# Inversion of body-fixed bases and the e/f parity labels

The inversion $E^*$ reverses the positions of all electrons and nuclei of a diatomic molecule and leaves the space-fixed spin states unchanged. Positions are measured from the centre of mass of the nuclei. We take a Hamiltonian that is independent of nuclear spin and commutes with rotations and with $E^*$. Its levels then carry a total angular momentum $J$, with space-fixed projection $M$, and a parity $p=\pm1$. Angular momenta are in units of $\hbar$, and Condon–Shortley phases are used.

The body axes $x,y,z$ are the columns of the active rotation matrix

$$R(\phi,\theta,\chi)=R_z(\phi)R_y(\theta)R_z(\chi),$$

with $z$ pointing from nucleus 1 to nucleus 2. An electron at the space-fixed position $\mathbf r$ has body coordinates $\mathbf r'=R^{\mathsf T}\mathbf r$. The rotation is represented by

$$D^j_{m'm}(R)=e^{-im'\phi}\,d^j_{m'm}(\theta)\,e^{-im\chi},\qquad d^j_{m'm}(\theta)=\langle jm'|e^{-i\theta j_y}|jm\rangle .$$

For half-integer $j$, $R$ is read as the element of SU(2) with the same Euler angles.

The body-fixed basis, that of Hund's case (a), is the product of an orbital, a spin and a rotational factor:

$$|\Lambda S\Sigma;J\Omega M\rangle=\Phi_\Lambda(\mathbf r'_1,\mathbf r'_2,\dots)\;|S\Sigma\rangle_R\;\psi_{J\Omega M}(R),\tag{1}$$

$$|S\Sigma\rangle_R=\sum_m D^S_{m\Sigma}(R)\,|Sm\rangle,\qquad \psi_{J\Omega M}(R)=\sqrt{\frac{2J+1}{4\pi}}\;D^J_{M\Omega}(R)^* .\tag{2}$$

Here $|Sm\rangle$ is a space-fixed state of the total electron spin. The signed numbers $\Lambda$, $\Sigma$ and $\Omega$ are the projections on the body $z$ axis of the electronic orbital angular momentum, the spin and the total angular momentum. In a term symbol the letter Σ stands for $\Lambda=0$.

A vibrational factor depends on the bond length, which $E^*$ preserves, and is omitted. Where antisymmetry requires a sum of orbital–spin products, all terms have the same $\Lambda$, $S$, $\Sigma$ and reflection symmetry, so it suffices to follow one.

## Problem 1. The third Euler angle

Two nuclei fix $\theta$ and $\phi$ but not $\chi$. Find the condition under which the state (1) is independent of $\chi$, and show that $J-S$ is then an integer.

**Solution.** Increase $\chi$ by $\delta$ while all particles stay in place. The body azimuth of every electron decreases by $\delta$, so $\Phi_\Lambda$ is multiplied by $e^{-i\Lambda\delta}$. By (2), the spin factor is multiplied by $e^{-i\Sigma\delta}$ and the rotational factor by $e^{i\Omega\delta}$. The product is unchanged for every $\delta$ if and only if

$$\Omega=\Lambda+\Sigma .\tag{3}$$

We impose this condition from now on. The angle $\chi$ may then be chosen freely, and (2) is normalized for integration over $\sin\theta\,d\theta\,d\phi$. Finally,

$$J-S=(J-\Omega)+\Lambda-(S-\Sigma)$$

is a sum of three integers.

## Problem 2. Inversion in body coordinates

Find Euler angles for the inverted molecule and the accompanying change of the electrons' body coordinates.

**Solution.** Inversion reverses the internuclear vector, so its polar angles become $\pi-\theta$ and $\phi+\pi$. By Problem 1 the choice of the new third angle has no effect on the state (1). We choose

$$E^*:\quad(\phi,\theta,\chi)\longrightarrow(\phi+\pi,\ \pi-\theta,\ \pi-\chi).\tag{4}$$

A half turn reverses the generators perpendicular to its axis. Hence, in SU(2) as well as for ordinary rotation matrices,

$$R_z(\pi)R_y(-\theta)=R_y(\theta)R_z(\pi),\qquad R_y(\pi)R_z(\beta)=R_z(-\beta)R_y(\pi).$$

The new frame is therefore

$$\begin{aligned}\tilde R&=R_z(\phi)\,R_z(\pi)R_y(-\theta)\,R_y(\pi)R_z(\pi-\chi)\\&=R_z(\phi)\,R_y(\theta)R_z(\pi)\,R_z(\chi-\pi)R_y(\pi)=R\,R_y(\pi).\end{aligned}\tag{5}$$

It is the old frame turned by $\pi$ about its own $y$ axis. With $R_y(\pi)=\mathrm{diag}(-1,1,-1)$, the inverted electron has the body coordinates

$$\tilde R^{\mathsf T}(-\mathbf r)=-R_y(\pi)^{\mathsf T}\,\mathbf r'=(x',-y',z').\tag{6}$$

Thus $E^*$ acts as a half turn of the frame together with the reflection $\sigma_{xz}$ of the internal coordinates.

## Problem 3. The rotational and spin factors

Evaluate $d^j_{m'm}(\pi)$ and use it to transform the two factors in (2).

**Solution.** The operator $u=e^{-i\pi j_y}$ reverses $j_z$, so $u|jm\rangle=c_m|j,-m\rangle$. It also reverses $j_x$, which gives $uj_-=-j_+u$. The lowering coefficient from $m$ equals the raising coefficient from $-m$, and therefore $c_{m-1}=-c_m$.

The state $|jj\rangle$ can be built from $2j$ spins $\tfrac12$, all pointing up. The half turn takes each to the down state with coefficient $+1$, so $c_j=1$. It follows that

$$d^j_{m'm}(\pi)=(-1)^{j-m}\,\delta_{m',-m}.$$

By (5) and the representation property,

$$D^j_{m'm}(\tilde R)=\sum_k D^j_{m'k}(R)\,d^j_{km}(\pi)=(-1)^{j-m}D^j_{m',-m}(R).$$

The sign is real, so it is the same for the complex conjugate function. The space-fixed states $|Sm\rangle$ are unchanged, and (2) gives

$$\psi_{J\Omega M}(\tilde R)=(-1)^{J-\Omega}\,\psi_{J,-\Omega,M}(R),\qquad |S\Sigma\rangle_{\tilde R}=(-1)^{S-\Sigma}\,|S,-\Sigma\rangle_R .\tag{7}$$

The body-fixed spin projection changes sign because its quantization axis has been reversed.

## Problem 4. The orbital factor

Determine the action of $\sigma_{xz}$ on $\Phi_\Lambda$, for an orbital level with no degeneracy other than that of $\pm\Lambda$. Then classify the $\Lambda=0$ triplet formed by two electrons in one pair of π orbitals.

**Solution.** The reflection changes every electron azimuth $\alpha$ into $-\alpha$. It reverses $L_z$ and commutes with the electrostatic Hamiltonian of the electrons, so it takes $\Phi_\Lambda$ into a function of the same energy with projection $-\Lambda$.

For $\Lambda\neq0$ the relative phase of the two partners is at our disposal. We fix it by $\sigma_{xz}\Phi_\Lambda=(-1)^\Lambda\Phi_{-\Lambda}$, which is the rule obeyed by the spherical harmonics $Y_{l\Lambda}$.

For $\Lambda=0$ the function goes into a multiple of itself, and $\sigma_{xz}^2=1$ restricts the multiple to $\pm1$. This sign cannot be altered by a choice of phase, and it defines the terms $\Sigma^+$ and $\Sigma^-$. Both cases are contained in

$$\sigma_{xz}\Phi_\Lambda=(-1)^{\Lambda+s}\,\Phi_{-\Lambda},\qquad s=\begin{cases}1&\text{for }\Sigma^-\text{ terms},\\0&\text{for all other terms}.\end{cases}\tag{8}$$

Now take the orbitals $\pi_\pm=\mp F(\rho,z')e^{\pm i\alpha}$, where $\rho$ is the distance from the axis. A two-electron triplet has a symmetric spin function, so its orbital function is antisymmetric:

$$\Phi_0\propto\pi_+(1)\pi_-(2)-\pi_-(1)\pi_+(2)=-2iF(1)F(2)\sin(\alpha_1-\alpha_2).$$

The sine changes sign under the reflection. The term is $^3\Sigma^-$, with $s=1$.

## Problem 5. Inversion of the complete basis state

Combine the three factors, and verify that the result satisfies $E^{*2}=1$.

**Solution.** By (7) and (8), the signs of $\Lambda$, $\Sigma$ and $\Omega$ are all reversed, and the state acquires a power of $-1$. With (3) its exponent is

$$(\Lambda+s)+(S-\Sigma)+(J-\Omega)=J-S+s+2(S-\Sigma).$$

The last term is even, because $S-\Sigma$ is an integer. Hence

$$\boxed{E^*|\Lambda S\Sigma;J\Omega M\rangle=(-1)^{J-S+s}\,|{-\Lambda},S,{-\Sigma};J,{-\Omega},M\rangle}\tag{9}$$

for the basis (1)–(3) with the phase convention (8).

The sign does not depend on $\Lambda$, $\Sigma$, $\Omega$ or $M$. A second inversion restores the projections and supplies the same sign again. Since $J-S$ is an integer, the product of the two signs is $+1$, for half-integer as well as integer $J$.

## Problem 6. Parity eigenstates and the e/f labels

Put $\kappa=0$ for integer $J$ and $\kappa=\tfrac12$ for half-integer $J$. Define the labels e and f by

$$p_e=(-1)^{J-\kappa},\qquad p_f=-(-1)^{J-\kappa}.\tag{10}$$

Thus an e level has parity $(-1)^J$ or $(-1)^{J-1/2}$, and an f level has the opposite parity. Construct the e and f states, and express the dipole selection rules through these labels.

**Solution.** Write $|a\rangle$ for a basis state and $|\bar a\rangle$ for its partner with reversed body-fixed projections. Unless $\Lambda=\Sigma=0$, the two are orthogonal, and (9) shows that

$$|\eta\rangle=\frac{|a\rangle+\eta|\bar a\rangle}{\sqrt2},\quad\eta=\pm1,\qquad\text{has parity}\quad p=\eta\,(-1)^{J-S+s}.$$

For fixed $\eta$ this parity alternates with $J$, as do the parities in (10). Equating them removes $J$:

$$\eta_e=(-1)^{S-\kappa+s},\qquad\eta_f=-\eta_e .\tag{11}$$

A given combination therefore keeps its label along the whole rotational ladder.

If $\Lambda=\Sigma=0$, the state is its own partner and has parity $(-1)^{J-S+s}$. It is an e state for even $S+s$ and an f state for odd $S+s$. These rules give the following assignments.

| Term | $\eta_e$ for paired states | State with $\Lambda=\Sigma=0$ |
|---|---|---|
| $^1\Sigma^+$ | no pair | e |
| $^1\Sigma^-$ | no pair | f |
| $^1\Pi$, $^2\Sigma^+$, $^2\Pi$ | $+1$ | absent |
| $^2\Sigma^-$, $^3\Pi$ | $-1$ | absent |
| $^3\Sigma^+$ | $-1$ | f |
| $^3\Sigma^-$ | $+1$ | e |

By (10), the product of the parities of two levels is $(-1)^{\Delta J}$ for like labels and $-(-1)^{\Delta J}$ for unlike labels. The Hamiltonian conserves $J$ and $p$, so it has no elements between e and f states.

A dipole operator has rank 1, and the Wigner–Eckart theorem restricts it to $\Delta J=0,\pm1$, excluding $J=0\leftrightarrow0$. The electric dipole is odd under $E^*$ and needs a parity product of $-1$. The magnetic dipole is even and needs $+1$. The permitted connections are:

| Operator | $\Delta J=0$ | $\Delta J=\pm1$ |
|---|---|---|
| electric dipole | e ↔ f | e ↔ e, f ↔ f |
| magnetic dipole | e ↔ e, f ↔ f | e ↔ f |

## Problem 7. States of definite N in a Σ term

Let $\mathbf N=\mathbf J-\mathbf S$. For $\Lambda=0$, the states of Hund's case (b) are

$$|NSJM\rangle=\Phi_0\sum_{m,m'}\langle Nm\,Sm'|JM\rangle\,Y_{Nm}(\theta,\phi)\,|Sm'\rangle .$$

Find their parity directly and from (9). Then write them out for a $^3\Sigma^-$ term.

**Solution.** Under $E^*$ the orbital factor gives $(-1)^s$, the spherical harmonic gives $(-1)^N$, and the space-fixed spin state is unchanged. Therefore

$$p=(-1)^{N+s}.\tag{12}$$

To use (9), substitute $Y_{Nm}=\sqrt{(2N+1)/4\pi}\,D^{N*}_{m0}$ and the inverse of the spin relation in (2), $|Sm'\rangle=\sum_\Sigma D^{S*}_{m'\Sigma}|S\Sigma\rangle_R$. The Clebsch–Gordan series in the form

$$\sum_{m,m'}\langle Nm\,Sm'|JM\rangle\,D^{N*}_{m0}D^{S*}_{m'\Sigma}=\langle N0\,S\Sigma|J\Sigma\rangle\,D^{J*}_{M\Sigma}$$

then yields

$$|NSJM\rangle=\sqrt{\frac{2N+1}{2J+1}}\sum_\Sigma\langle N0\,S\Sigma|J\Sigma\rangle\,|0S\Sigma;J\Sigma M\rangle .\tag{13}$$

Reversing all projections multiplies the Clebsch–Gordan coefficient by $(-1)^{N+S-J}$. Multiplied by the sign $(-1)^{J-S+s}$ of (9), this gives $(-1)^{N+s}$, in agreement with (12).

For $^3\Sigma^-$ we have $S=s=1$ and $\Omega=\Sigma$. Abbreviate the basis states of given $J$ and $M$ as $|\Omega\rangle$. Equation (9) becomes $E^*|\Omega\rangle=(-1)^J|{-\Omega}\rangle$, and for $J\ge1$ the parity eigenstates are

$$|0e\rangle=|0\rangle,\qquad|1e\rangle=\frac{|1\rangle+|{-1}\rangle}{\sqrt2},\qquad|1f\rangle=\frac{|1\rangle-|{-1}\rangle}{\sqrt2}.$$

Inserting the Clebsch–Gordan coefficients for $S=1$ into (13) gives

$$\begin{aligned}|N=J-1\rangle&=\sqrt{\frac{J}{2J+1}}\;|0e\rangle+\sqrt{\frac{J+1}{2J+1}}\;|1e\rangle,\\|N=J\rangle&=-|1f\rangle,\\|N=J+1\rangle&=-\sqrt{\frac{J+1}{2J+1}}\;|0e\rangle+\sqrt{\frac{J}{2J+1}}\;|1e\rangle .\end{aligned}\tag{14}$$

The states with $N=J\pm1$ are e, and the state with $N=J$ is f. For $J=0$ the condition $|\Omega|\le J$ leaves the single state $|0e\rangle$, which has $N=1$.

## Problem 8. The allowed levels of O₂ X $^3\Sigma_g^-$

Model O₂ in its X $^3\Sigma_g^-$ term with two identical nuclei, assumed to have spin zero. Which levels survive the requirement of exchange symmetry?

**Solution.** For equal masses the nuclei lie at opposite positions, so $E^*$ interchanges them and also inverts the electron positions. Let $i_{\rm el}$ invert the electron positions with the nuclei and spins held fixed. It undoes the second of these effects, and the exchange of the nuclei is

$$P_{12}=E^*\,i_{\rm el}.$$

The subscript $g$ means that $i_{\rm el}\Phi_0=+\Phi_0$, so the eigenvalue of $P_{12}$ equals the parity. Nuclei of spin zero are bosons, and their single spin state is symmetric. The symmetrization postulate therefore requires $p=+1$.

By (10), the surviving levels are the e levels of even $J$ and the f levels of odd $J$. By (12) with $s=1$, they are the states of odd $N$. There is one e level with $J=0$, one f level with $N=J$ for each odd $J$, and a pair of e levels spanned by $N=J\pm1$ for each even $J\ge2$.

## Problem 9. Energies and transitions in the O₂ model

For one vibrational level of this term, assume the effective Hamiltonian

$$\frac{H}{hc}=B\,\mathbf N^2+\tfrac23\lambda\,(3S_z^2-\mathbf S^2)+\gamma\,\mathbf N\cdot\mathbf S,$$

where $S_z$ is the body-fixed component. The assumed model parameters are the rotational constant $B$ = 1.4 cm⁻¹, the spin–spin constant $\lambda$ = 2.0 cm⁻¹ and the spin–rotation constant $\gamma$ = −0.01 cm⁻¹. Find the levels that correlate with $N=1$ and $N=3$, and the dipole transitions permitted within each of these triplets.

**Solution.** Put $X=J(J+1)$. The operator $\mathbf N^2$ has the eigenvalue $N(N+1)$ in each of the states (14). It therefore equals $X$ in $|1f\rangle$, and in the basis $(|0e\rangle,|1e\rangle)$ it is

$$\mathbf N^2=\begin{pmatrix}X+2&-2\sqrt X\\-2\sqrt X&X\end{pmatrix}.$$

The spin–rotation term follows from $\mathbf N\cdot\mathbf S=\tfrac12(X-2-\mathbf N^2)$. The spin–spin term is diagonal in the body-fixed basis, with the value $-\tfrac43\lambda$ for $\Sigma=0$ and $\tfrac23\lambda$ for $\Sigma=\pm1$. The f level thus has the term value, or energy divided by $hc$,

$$T_f(J)=BX+\tfrac23\lambda-\gamma,\tag{15}$$

and the e block is

$$\frac{H_e}{hc}=\begin{pmatrix}B(X+2)-\tfrac43\lambda-2\gamma&-(2B-\gamma)\sqrt X\\-(2B-\gamma)\sqrt X&BX+\tfrac23\lambda-\gamma\end{pmatrix}.$$

For $J\ge1$ its eigenvalues are

$$T_\pm(J)=B(X+1)-\tfrac13\lambda-\tfrac32\gamma\pm\sqrt{\left(B-\lambda-\tfrac12\gamma\right)^2+(2B-\gamma)^2X}.\tag{16}$$

For $J=0$ the state $|1e\rangle$ is absent, and the upper left element gives $T_0=2B-\tfrac43\lambda-2\gamma$.

Since $2B>\gamma$, the square root in (16) reduces at $\lambda=0$ to $(B-\tfrac12\gamma)(2J+1)$. Then $T_-=BJ(J-1)+\gamma(J-1)$, so the lower root correlates with $N=J-1$ and the upper root with $N=J+1$. For $\lambda\neq0$ the spin–spin term mixes these two values of $N$, while $J$, the parity and the label e remain good quantum numbers.

The model has the following levels, all of positive parity.

| $N$ at $\lambda=0$ | $J$ | Label | Term value | Height above $T_0$ (cm⁻¹) |
|---|---|---|---|---|
| 1 | 0 | e | $T_0$ | 0 |
| 1 | 1 | f | $T_f(1)$ | 3.990 |
| 1 | 2 | e | $T_-(2)$ | 2.086 |
| 3 | 2 | e | $T_+(2)$ | 15.904 |
| 3 | 3 | f | $T_f(3)$ | 17.990 |
| 3 | 4 | e | $T_-(4)$ | 16.014 |

In both triplets the f level lies above the two e levels. Because all surviving levels have the same parity, every electric-dipole matrix element between them vanishes. The magnetic-dipole rule of Problem 6 permits e ↔ f with $\Delta J=\pm1$, which gives two transitions in each triplet. The two e levels of a triplet differ by 2 in $J$ and have no dipole connection.

The plot below follows the six term values as $\lambda$ varies, with $B$ = 1.4 cm⁻¹ and $\gamma$ = −0.01 cm⁻¹ held fixed and a vertical line at the value used in the table. At $\lambda=0$ only the small spin–rotation term splits the $N=1$ triplet (lower group) and the $N=3$ triplet (upper group). As $\lambda$ grows, the two f levels rise in parallel with slope $\tfrac23$ and the $J=0$ level falls with slope $-\tfrac43$, while the other three e levels bend because the spin–spin term mixes $N=J-1$ with $N=J+1$.

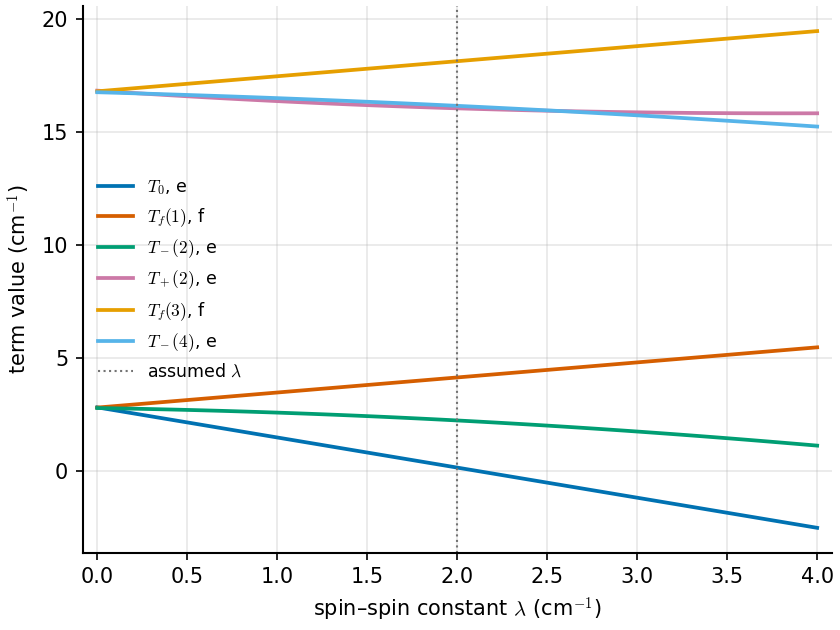

For $N=1$, the model's transition between $J=1$ (f) and $J=0$ (e) lies at $2\lambda+\gamma$ = 3.990 cm⁻¹, and that between $J=1$ (f) and $J=2$ (e) at 1.904 cm⁻¹. For $N=3$, the transitions from $J=3$ (f) to $J=2$ (e) and to $J=4$ (e) lie at 2.086 cm⁻¹ and 1.976 cm⁻¹.